\section*{Spin Hamiltonian of Cu$^{2+}$: a wrong spin--orbit constant and its repair}

We seek the $g$ and $D$ tensors of Cu$^{2+}$ ($3d^9$, term $^2D$) in a tetragonally elongated oxide octahedron. The first attempt below is \textbf{wrong}: it takes the one-electron constant $\zeta$ for the term constant $\lambda$.

\subsection*{Model and conventions}

Angular momenta are in units of $\hbar$, $\mu_B>0$, and $g_e=2.0023$. Energies are quoted as wavenumbers. The electrons occupy pure $d$ orbitals with a common radial function, and
\begin{equation}\label{eq:H}
H=H_0+\zeta\sum_i \mathbf l_i\cdot\mathbf s_i+\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S),\qquad \zeta>0 .
\end{equation}
Here $H_0$ is a real, spin-free, one-electron crystal field. The ligands lie on the axes, and the elongation along $z$ is represented by making $d_{x^2-y^2}$ the highest orbital. Label each orbital state of $d^9$ by its hole. The ground state is $|0\rangle=|x^2-y^2\rangle$; the state $|xy\rangle$ lies $\Delta_\parallel$ above it, the pair $|yz\rangle,|zx\rangle$ lies $\Delta_\perp$ above it, and $|z^2\rangle$ lies $\Delta_0$ above it.

The assumed parameters are $\zeta=800$~cm$^{-1}$, $\Delta_\parallel=12000$~cm$^{-1}$, $\Delta_\perp=15000$~cm$^{-1}$ and $\Delta_0=8000$~cm$^{-1}$. All numerical results belong to this model.

\subsection*{The wrong attempt}

\emph{Step 1.} A shell with one hole has $L=2$ and $S=1/2$, as a single $d$ electron has. The attempt therefore writes
\begin{equation}\label{eq:slip}
H_{\rm so}=\zeta\,\mathbf L\cdot\mathbf S\qquad\text{(wrong)}.
\end{equation}

\emph{Step 2.} Apply $-i\,\mathbf r\times\nabla$ to the real orbitals, which are proportional to $(x^2-y^2)/2$, $xy$, $yz$ and $zx$ with a common normalisation:
\begin{equation}\label{eq:L}
L_z|0\rangle=2i|xy\rangle,\qquad L_x|0\rangle=-i|yz\rangle,\qquad L_y|0\rangle=-i|zx\rangle .
\end{equation}
With $E_n$ the eigenvalues of $H_0$, define
\begin{equation}\label{eq:Lam}
\Lambda_{kl}=\sum_{n\ne0}\frac{\langle0|L_k|n\rangle\langle n|L_l|0\rangle}{E_n-E_0}.
\end{equation}
The three states reached in \eqref{eq:L} are orthogonal, so $\Lambda$ is diagonal:
\begin{equation}\label{eq:Lamval}
\Lambda_{zz}=\frac{4}{\Delta_\parallel},\qquad \Lambda_{xx}=\Lambda_{yy}=\frac{1}{\Delta_\perp}.
\end{equation}

\emph{Step 3.} The second-order cross term between \eqref{eq:slip} and $\mu_B\mathbf B\cdot\mathbf L$ is $-2\zeta\mu_B\,\mathbf B\cdot\Lambda\cdot\mathbf S$. Adding it to the spin Zeeman term gives
\begin{equation}\label{eq:wrong}
g_\parallel=g_e-\frac{8\zeta}{\Delta_\parallel}=1.469,\qquad
g_\perp=g_e-\frac{2\zeta}{\Delta_\perp}=1.896\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

Both values lie below $g_e$. The field couples to $\mathbf L+g_e\mathbf S$, so $g-g_e$ is the induced orbital angular momentum per unit spin. A negative shift means that $\mathbf L$ is induced antiparallel to $\mathbf S$. Hund's third rule for a shell more than half full requires the opposite coupling, with $J=L+S$ lowest.

To confirm the conflict, set $H_0=0$ and $\mathbf B=0$ and count states. One $d$ electron has six states with $j=5/2$ at $+\zeta$ and four with $j=3/2$ at $-3\zeta/2$. The full shell has spin--orbit energy $6\zeta-4(3\zeta/2)=0$. Removing one electron leaves minus the energy of that electron:
\begin{equation}\label{eq:free}
d^9:\qquad E(J=5/2)=-\zeta,\qquad E(J=3/2)=+\tfrac32\zeta .
\end{equation}
The ground level is sixfold. The operator \eqref{eq:slip} instead has a fourfold ground level at $-3\zeta/2$: it turns the multiplet upside down.

\subsection*{The faulty line}

The fault is \eqref{eq:slip}. By the Wigner--Eckart theorem, within one $LS$ term
\begin{equation}\label{eq:WE}
\zeta\sum_i\mathbf l_i\cdot\mathbf s_i\;\longrightarrow\;\lambda\,\mathbf L\cdot\mathbf S ,
\end{equation}
with a constant $\lambda$ that depends on the term. For the Hund ground term of $d^N$ with $L>0$, the state $M_L=L$, $M_S=S$ is a single determinant. The expectation value of \eqref{eq:WE} in it gives
\begin{equation}
\lambda LS=\zeta\sum_i m_{l,i}\,m_{s,i}.
\end{equation}
For $N<5$ all spins are up and the sum is $L/2$. For $N>5$ the five spin-up electrons have $\sum m_l=0$; the spin-down electrons carry $\sum m_l=L$, and the sum is $-L/2$. Hence
\begin{equation}\label{eq:lambda}
\lambda=+\frac{\zeta}{2S}\quad(N<5),\qquad \lambda=-\frac{\zeta}{2S}\quad(N>5).
\end{equation}
For $d^9$, $2S=1$ and $\lambda=-\zeta$. The attempt has the right magnitude and the wrong sign.

The hole picture shows why Step 2 survives. Let $|p\rangle=c_p|d^{10}\rangle$, where $c_p$ removes an electron from spin orbital $p$. For a one-electron operator $A=\sum_{rs}a_{rs}c_r^\dagger c_s$, the anticommutation rules give
\begin{equation}\label{eq:hole}
\langle p|A|q\rangle=\delta_{pq}\,\mathrm{tr}\,a-a_{qp}.
\end{equation}
The matrices $l_k$, $s_k$ and $\mathbf l\cdot\mathbf s$ are traceless, so
\begin{equation}
L_k=-l_k^{T},\qquad S_k=-s_k^{T},\qquad
\sum_i\mathbf l_i\cdot\mathbf s_i=-(\mathbf l\cdot\mathbf s)^{T}=-\mathbf L\cdot\mathbf S .
\end{equation}
The spin--orbit operator acquires one minus sign, while the product $\mathbf L\cdot\mathbf S$ acquires two. In a real orbital basis $l_k$ is antisymmetric, so $L_k=l_k$, and \eqref{eq:L} and \eqref{eq:Lamval} stand.

\subsection*{The mended derivation}

Take one $LS$ term of any spin $S$, split by $H_0$ into real orbital states $|n\rangle$, with $|0\rangle$ non-degenerate. The perturbation is
\begin{equation}
V=\lambda\,\mathbf L\cdot\mathbf S+\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S).
\end{equation}
Assume that $|\lambda|$ and $\mu_BB$ are small compared with every gap $E_n-E_0$, and work to second order. The effective Hamiltonian on the $2S+1$ states $|0\rangle|S,M_S\rangle$, measured from $E_0$, is
\begin{equation}
H_{\rm eff}=\langle0|V|0\rangle-\sum_{n\ne0}\frac{\langle0|V|n\rangle\langle n|V|0\rangle}{E_n-E_0},
\end{equation}
where the brackets are orbital integrals and remain operators in spin space.

In a real basis $L_k$ is Hermitian and imaginary. Thus $\langle0|L_k|0\rangle=0$, and the first-order term is $g_e\mu_B\mathbf B\cdot\mathbf S$. For the same reason $\Lambda$ is real and symmetric. The spin Zeeman term does not connect different orbital states, so for $n\ne0$
\begin{equation}
\langle0|V|n\rangle=\sum_k\langle0|L_k|n\rangle\,(\lambda S_k+\mu_BB_k).
\end{equation}
With \eqref{eq:Lam},
\begin{align}
H_{\rm eff}&=g_e\mu_B\mathbf B\cdot\mathbf S-\sum_{kl}\Lambda_{kl}(\lambda S_k+\mu_BB_k)(\lambda S_l+\mu_BB_l)\nonumber\\
&=\mu_B\,\mathbf B\cdot g\cdot\mathbf S+\mathbf S\cdot D\cdot\mathbf S-\mu_B^2\,\mathbf B\cdot\Lambda\cdot\mathbf B .
\end{align}
The last term shifts all $2S+1$ states equally. The tensors are
\begin{equation}\label{eq:gD}
\boxed{\,g_{kl}=g_e\delta_{kl}-2\lambda\Lambda_{kl},\qquad D_{kl}=-\lambda^2\Lambda_{kl}\,}
\end{equation}
where the factor 2 counts the two cross terms and $D$ retains its trace.

For any real vector $\mathbf u$,
\begin{equation}
\mathbf u\cdot\Lambda\cdot\mathbf u=\sum_{n\ne0}\frac{|\langle n|\mathbf u\cdot\mathbf L|0\rangle|^2}{E_n-E_0}\ge0 .
\end{equation}
A nonzero principal $g$ shift therefore has the sign of $-\lambda$. For a Hund ground term, by \eqref{eq:lambda}, it is negative below half filling and positive above it. With $\lambda=-\zeta$ and \eqref{eq:Lamval}, the Cu$^{2+}$ model has
\begin{equation}\label{eq:right}
g_\parallel=g_e+\frac{8\zeta}{\Delta_\parallel}=2.536,\qquad
g_\perp=g_e+\frac{2\zeta}{\Delta_\perp}=2.109.
\end{equation}

\subsection*{Size of the error}

Subtracting \eqref{eq:right} from \eqref{eq:wrong} gives errors twice as large as the shifts themselves:
\begin{equation}
\delta g_\parallel=-\frac{16\zeta}{\Delta_\parallel}=-1.067,\qquad
\delta g_\perp=-\frac{4\zeta}{\Delta_\perp}=-0.213.
\end{equation}
The anisotropy $g_\parallel-g_\perp$ is reversed, from $0.427$ to $-0.427$.

For a check that uses neither $\lambda$ nor perturbation theory, build the $10\times10$ matrix of \eqref{eq:H} from \eqref{eq:hole} and diagonalise it at $B=1$~T. The splitting of the lowest pair divided by $\mu_BB$ gives $g$ along the field. The table lists these values together with the resonance fields $B_{\rm res}=h\nu/(g\mu_B)$ at $\nu=9.5$~GHz.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\mathbf B\parallel z$ & $\mathbf B\perp z$\\
\hline
$g$, wrong ($\lambda=+\zeta$) & 1.469 & 1.896\\
$g$, mended ($\lambda=-\zeta$) & 2.536 & 2.109\\
$g$, diagonalisation & 2.508 & 2.091\\
$B_{\rm res}$ in mT, wrong & 462 & 358\\
$B_{\rm res}$ in mT, mended & 268 & 322\\
\hline
\end{tabular}
\end{center}

The mended values differ from the diagonalisation by 0.027 for the parallel field and 0.018 for the perpendicular field, in each case less than a fifth of the error caused by the slip. Relative to the mended result, the slip places the parallel resonance too high by 73\% and the perpendicular one by 11\%.

Does the verdict depend on the assumed size of $\zeta$? The plot shows $g_\parallel$ against $\zeta$ from \eqref{eq:right}, from the diagonalisation at $B=1$~T and from \eqref{eq:wrong}, with $\Delta_\parallel=12000$~cm$^{-1}$, $\Delta_\perp=15000$~cm$^{-1}$ and $\Delta_0=8000$~cm$^{-1}$ held fixed. The diagonalisation rises from $g_e$ along the mended line and drops only slightly below it as $\zeta$ grows, whereas the wrong line leaves $g_e$ with the opposite slope, so its shift has the wrong sign however weak the coupling.

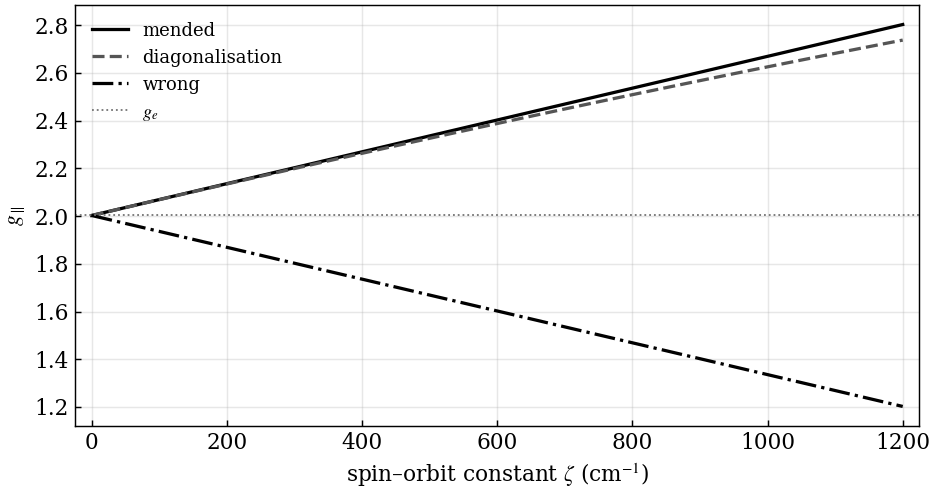

The tensor $D$ cannot reveal the slip in $d^9$, because it is even in $\lambda$. Moreover, for $S=1/2$ the relation $S_kS_l+S_lS_k=\delta_{kl}/2$ gives
\begin{equation}
\mathbf S\cdot D\cdot\mathbf S=\tfrac14\,\mathrm{tr}\,D
=-\zeta^2\left(\frac1{\Delta_\parallel}+\frac1{2\Delta_\perp}\right)=-74.7\ \mathrm{cm}^{-1},
\end{equation}
a common shift of the doublet with no zero-field splitting. For a Hund term with $S>1/2$ the slip also changes magnitudes. By \eqref{eq:lambda} and \eqref{eq:gD}, writing $\zeta$ for $\lambda$ multiplies $D$ by $4S^2$, and it multiplies the $g$ shift by $2S$ below half filling and by $-2S$ above it.